**Student:** For an alloy $A_xB_{1-x}C$, a small relative error $e$ in the A/B flow ratio is supposed to shift the relaxed mismatch by

$$\Delta f_0=\frac{a_{AC}-a_{BC}}{a_0}\,x(1-x)\,e .$$

But if the surface returns some A to the gas, why should the flow ratio fix the composition?

**Lecturer:** The formula assumes that nothing returns. Define $f=(a-a_0)/a_0$, with $a_0$ the substrate's lattice parameter and $a=xa_{AC}+(1-x)a_{BC}$ the relaxed layer's (Vegard's law). Take steady group-III fluxes $k_i(p_i-p_i^s)$, with fixed mass-transfer coefficients $k_i$, supply pressures $p_i$ proportional to the source flows, and surface pressures $p_i^s$. Then

$$\frac{x}{1-x}=\frac{k_A(p_A-p_A^s)}{k_B(p_B-p_B^s)} .$$

The assumption enters here: the surface is a perfect sink, $p_i^s=0$. Logarithmic differentiation then gives $dx=x(1-x)e$, and Vegard's law turns that into $\Delta f_0$.

**Student:** Then drop it for A.

**Lecturer:** Keep $p_B^s=0$, and let A at the surface be in equilibrium with an ideal solid solution, at fixed growth temperature and group-V pressure. Then $p_A^s=xp^*$, where $p^*$ is the equilibrium pressure over pure AC. Define the returned fraction $\delta=xp^*/p_A<1$ at the operating point. To first order in the flow errors $e_i=dp_i/p_i$,

$$\frac{dx}{x(1-x)}=\frac{e_A-\delta\,dx/x}{1-\delta}-e_B .$$

**Student:** The term $-\delta\,dx/x$ opposes the change: a richer solid returns more A. Doesn't that reduce the error?

**Lecturer:** It competes with the divisor $1-\delta$, which appears because the extra supply is measured against a reduced net flux. Multiply by $1-\delta$ and collect terms. The coefficient of $dx/[x(1-x)]$ becomes $(1-\delta)+\delta(1-x)=1-x\delta$, so

$$\Delta f=\frac{a_{AC}-a_{BC}}{a_0}\,x(1-x)\,\frac{e_A-(1-\delta)e_B}{1-x\delta}.$$

Equal errors in the two flows no longer cancel, so you were right to doubt the ratio. For an error in the A source alone, $e_A=e$ and $e_B=0$,

$$\Delta f=\frac{\Delta f_0}{1-x\delta}=\Delta f_0\left[1+x\delta+O(\delta^2)\right].$$

Compared at the same composition, the error grows. The first correction is $x\delta\,\Delta f_0$.

**Student:** How large is that for InGaP on GaAs, if the trimethylindium bath warms by 0.1 K from $T=$ 290 K?

**Lecturer:** Take a model with A as indium and assumed lattice parameters $a_{AC}=$ 0.587 nm, $a_{BC}=$ 0.545 nm and $a_0=$ 0.565 nm. It is lattice matched at $x=$ 0.476. Let the bubbler deliver saturated, dilute vapour at fixed carrier flow and total pressure, with an assumed constant vaporisation enthalpy $\Delta H=$ 60 kJ/mol. The Clausius–Clapeyron relation for an ideal vapour, with gas constant $R$, gives

$$e=\exp\left[\frac{\Delta H}{R}\left(\frac1T-\frac1{T+\Delta T}\right)\right]-1,$$

which is 0.861 %. The perfect sink yields $\Delta f_0=$ 159.7 ppm. With an assumed $\delta=$ 0.1, and the flows set for lattice matching before the drift, the first correction adds 7.6 ppm, or 4.8 %. The full factor $1/(1-x\delta)$ gives 167.7 ppm.

**Student:** You also linearised in $e$. Could that cancel the gain?

**Lecturer:** Solving the flux balance for the new $x$ without linearising gives 167.0 ppm. The nonlinearity removes 0.68 ppm, about a tenth of what the returning indium adds in this model.

What happens if more of the indium returns? The plot shows $\Delta f$ against $\delta$ for the same warming by 0.1 K from 290 K, with the flows set at each $\delta$ for lattice matching at $x=$ 0.476 before the drift. The solution without linearising stays close to $\Delta f_0/(1-x\delta)$ and climbs ever further above the perfect-sink value, while the first correction alone falls short at large $\delta$.

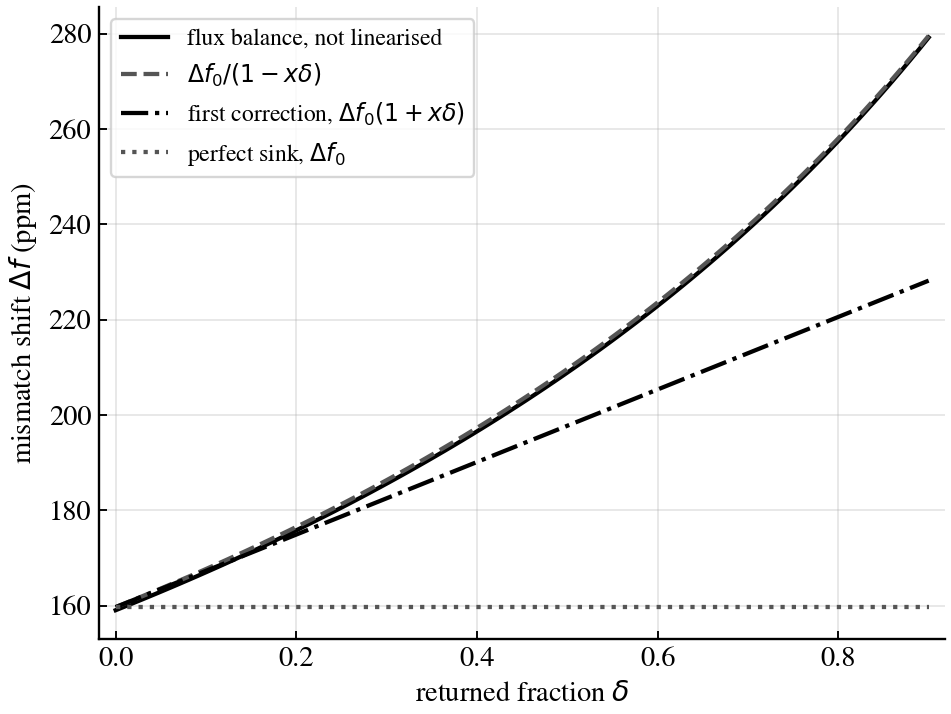

